# The conductance plateau of a single-level dot from a static functional-RG flow

**Model and conventions.** A quantum dot has one spin-degenerate level coupled to two identical leads, at zero temperature, zero magnetic field and vanishing bias. The chemical potential is the zero of energy. The dot Hamiltonian is

$$H_{\rm dot}=\Big(V_g-\frac U2\Big)(n_\uparrow+n_\downarrow)+U\,n_\uparrow n_\downarrow ,$$

where $V_g$ is an energy set by the gate, and $V_g=0$ is the particle-hole symmetric point. The leads have a wide, flat band. They give the level a half-width at half maximum $\Gamma=\Gamma_L+\Gamma_R$ with $\Gamma_L=\Gamma_R$.

The functional renormalisation group (RG) is used in its lowest static truncation: the two-particle interaction stays at its bare value $U$, and the self-energy is a real, frequency-independent level shift. A sharp cutoff $\Lambda$ removes all imaginary frequencies with $|\omega|<\Lambda$. Lowering $\Lambda$ from infinity to 0 restores the full model. All results below hold within these premises.

## Problem 1: The flow of the level

With $V(\Lambda)$ the effective level energy, the truncated flow equation at finite $\Lambda$ is

$$\frac{dV}{d\Lambda}=-\frac{U}{2\pi}\sum_{\omega=\pm\Lambda}\frac{1}{i\omega+i\Gamma\,{\rm sgn}\,\omega-V}.$$

Evaluate the sum and find the starting value of $V$.

**Solution.** The two terms are complex conjugates, so

$$\frac{1}{i(\Lambda+\Gamma)-V}+\frac{1}{-i(\Lambda+\Gamma)-V}=-\frac{2V}{(\Lambda+\Gamma)^2+V^2},$$

and therefore

$$\frac{dV}{d\Lambda}=\frac U\pi\,\frac{V}{(\Lambda+\Gamma)^2+V^2}.$$

For the start, take a very large cutoff $\Lambda_0$. The frequencies above it contribute with the convergence factor $e^{i\omega\eta}$, $\eta\to0^+$:

$$\frac{U}{2\pi}\int_{|\omega|>\Lambda_0}\frac{e^{i\omega\eta}}{i\omega}\,d\omega=\frac U\pi\int_{\Lambda_0}^{\infty}\frac{\sin\omega\eta}{\omega}\,d\omega\;\to\;\frac U2 .$$

This cancels the $-U/2$ in the Hamiltonian. Hence $V(\Lambda\to\infty)=V_g$.

The flow is odd in $V$, so it suffices to treat $V_g>0$. The right-hand side is then positive, and $V$ falls as $\Lambda$ is lowered.

## Problem 2: From level to conductance

Express the linear conductance through $V\equiv V(\Lambda=0)$.

**Solution.** With a real static self-energy, the dot behaves as a noninteracting level at energy $V$. Its retarded Green function at the chemical potential is $1/(-V+i\Gamma)$. The Landauer formula with two spin channels gives

$$G=\frac{2e^2}{h}\,\frac{4\Gamma_L\Gamma_R}{\Gamma^2+V^2}=\frac{2e^2}{h}\,\frac{\Gamma^2}{\Gamma^2+V^2}.$$

The conductance stays near $2e^2/h$ as long as the flow keeps $V$ well below $\Gamma$.

## Problem 3: Small gate detuning

Find $V$ for small $V_g$, with a bound on the error.

**Solution.** Measure energies in units of $U/\pi$:

$$x=\frac{\pi(\Lambda+\Gamma)}{U},\quad v=\frac{\pi V}{U},\quad v_g=\frac{\pi V_g}{U},\quad \gamma=\frac{\pi\Gamma}{U}.$$

The flow becomes

$$\frac{dv}{dx}=\frac{v}{x^2+v^2},$$

with $v\to v_g$ at $x\to\infty$ and the end point at $x=\gamma$. Dividing by $v$ and integrating gives

$$\ln\frac{v_g}{v(\gamma)}=\int_\gamma^\infty\frac{dx}{x^2+v(x)^2}.$$

Since $0<v(x)<v_g$, the integral lies between two elementary ones:

$$\frac1{v_g}\arctan\frac{v_g}{\gamma}<\ln\frac{v_g}{v(\gamma)}<\frac1\gamma .$$

Both bounds tend to $1/\gamma$ as $v_g\to0$. In the original variables,

$$V\simeq V_g\,e^{-U/(\pi\Gamma)} .$$

Because $\arctan y>y-y^3/3$ for $y>0$, the exponent is off by less than $UV_g^2/(3\pi\Gamma^3)$. The formula holds when this quantity is small. The interaction thus pins the level to the chemical potential, exponentially strongly in $U/\Gamma$.

## Problem 4: Solution for any gate detuning

Solve the flow in closed form.

**Solution.** Exchange the roles of the variables and regard $x$ as a function of $v$:

$$\frac{dx}{dv}=\frac{x^2}{v}+v .$$

This is a Riccati equation. The substitution $x=-v\,w'(v)/w(v)$ makes it linear:

$$w''+\frac{w'}{v}+w=0 .$$

This is Bessel's equation of order zero, so $w$ is a combination of $J_0(v)$ and $Y_0(v)$. The start of the flow, $x\to\infty$ at $v=v_g$, requires $w(v_g)=0$. Hence

$$w(v)=Y_0(v_g)J_0(v)-J_0(v_g)Y_0(v).$$

With $J_0'=-J_1$ and $Y_0'=-Y_1$,

$$x(v)=v\,\frac{Y_0(v_g)J_1(v)-J_0(v_g)Y_1(v)}{Y_0(v_g)J_0(v)-J_0(v_g)Y_0(v)} .$$

Setting $x=\gamma$ gives the equation for the final level:

$$\boxed{\frac{vJ_1(v)-\gamma J_0(v)}{vY_1(v)-\gamma Y_0(v)}=\frac{J_0(v_g)}{Y_0(v_g)}}$$

The required root is the first one met on going down from $v=v_g$, because the flow starts there and $v$ decreases continuously.

## Problem 5: The plateau edge for $U\gg\Gamma$

Show that for $\gamma\to0$ at fixed $v_g$ the conductance becomes a step, and locate it.

**Solution.** One special trajectory has $w=J_0$:

$$x=\frac{vJ_1(v)}{J_0(v)} .$$

It starts at $x=v=0$, where $x\simeq v^2/2$, and reaches $x=\infty$ at the first zero $j$ of $J_0$, $j=$ 2.4048. Call it $v_s(x)$. Trajectories of a first-order equation with a smooth right-hand side cannot cross for $x>0$, so $v_s$ separates two cases.

*Outside, $v_g>j$.* Here $v(\gamma)>v_s(\gamma)\simeq\sqrt{2\gamma}$. Then $V/\Gamma=v/\gamma$ exceeds a bound that grows as $\sqrt{2/\gamma}$, and $G\to0$.

*Inside, $v_g<j$.* Here $v(\gamma)<v_s(\gamma)\to0$, so the small-argument forms apply:

$$Y_0(v)\simeq\frac2\pi\Big[\ln\frac v2+\gamma_E\Big],\qquad vY_1(v)\simeq-\frac2\pi ,$$

with $\gamma_E$ Euler's constant. The equation of Problem 4 yields

$$v\simeq2\exp\Big[-\frac1\gamma-\gamma_E+\frac{\pi Y_0(v_g)}{2J_0(v_g)}\Big].$$

The neglected terms change $\ln v$ by order $v^2\ln v/\gamma$. Since $v^2$ is at most of order $\gamma$, this change is at most of order $\ln\gamma$, which is small against $1/\gamma$. So $v$ is exponentially small, and the correction itself then vanishes. Thus $V/\Gamma\to0$ and $G\to2e^2/h$.

The step lies at $v_g=j$, which means a plateau half-width

$$V_g^{\rm edge}=\frac{j}{\pi}\,U,$$

with $j/\pi=$ 0.7655.

At finite $\Gamma$, define the edge by $G=e^2/h$, that is $V=\Gamma$ or $v=\gamma$. The equation of Problem 4 becomes

$$\frac{J_1(\gamma)-J_0(\gamma)}{Y_1(\gamma)-Y_0(\gamma)}=\frac{J_0(v_g)}{Y_0(v_g)} .$$

Its first root above $\gamma$ gives a half-width of 0.7484 $U$ at $U/\Gamma=$ 100 and 0.7639 $U$ at $U/\Gamma=$ 1000, approaching the limit from below.

## Problem 6: A GaAs dot with $U/\Gamma=4\pi$

A gate-defined GaAs dot is modelled by the Hamiltonian above at $T=0$, with $U/\Gamma=4\pi$. Assume a charging energy $U=$ 2 meV and a lever arm of 0.1, meaning that a gate-voltage change $\delta V_{\rm gate}$ shifts the level by the lever arm times $e\,\delta V_{\rm gate}$ in magnitude. Find the level suppression, the conductance curve and the plateau width on the gate-voltage axis.

**Solution.** The half-width of the level is $\Gamma=U/(4\pi)=$ 0.159 meV, and $\gamma=\pi\Gamma/U=1/4$.

*Centre of the plateau.* Problem 3 gives $V/V_g\to e^{-4}=$ 0.0183. The gate moves the effective level by this fraction of the bare shift.

*Conductance curve.* Solving the boxed equation with $\gamma=1/4$ gives the table. The last column sets $V=V_g$, which omits the flow.

| $V_g/U$ | $V/\Gamma$ | $G/(2e^2/h)$ | $G/(2e^2/h)$ without flow |
|---|---|---|---|
| 0.25 | 0.0681 | 0.995 | 0.0920 |
| 0.5 | 0.303 | 0.916 | 0.0247 |
| 0.75 | 2.54 | 0.135 | 0.0111 |
| 1 | 5.86 | 0.0283 | 0.00629 |

*Edge of the plateau.* The half-conductance condition of Problem 5 gives $v_g=$ 1.96, or

$$V_g^{1/2}=\frac{v_g}{\pi}\,U,$$

which is 0.625 $U$, or 1.25 meV. This is smaller than the limiting half-width of 0.7655 $U$, because $\Gamma/U$ is finite.

How does the flow change the shape of the conductance curve as the gate is detuned? The conductance is plotted against $V_g/U$ at fixed $U/\Gamma=4\pi$, with the flow and with $V=V_g$. With the flow it stays near $2e^2/h$ before falling through half that value at $V_g=$ 0.625 $U$, whereas without the flow it has already dropped to half at 0.0796 $U$.

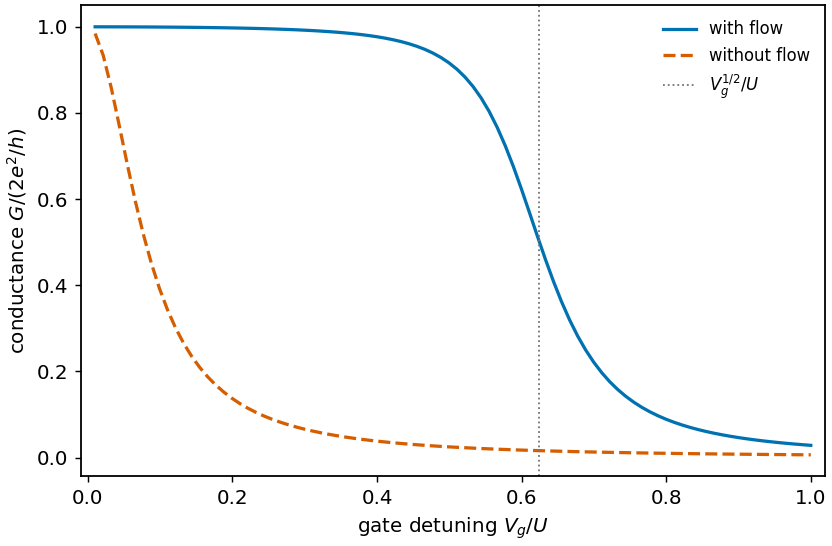

*Gate-voltage axis.* The full width at half conductance is $2V_g^{1/2}$ in energy. Dividing by $e$ and the lever arm gives 25.0 mV. Without the flow, half conductance occurs at $V_g=\Gamma$, and the full width would be 3.18 mV. In this model, the interaction therefore widens the conductance feature by a factor of 7.85.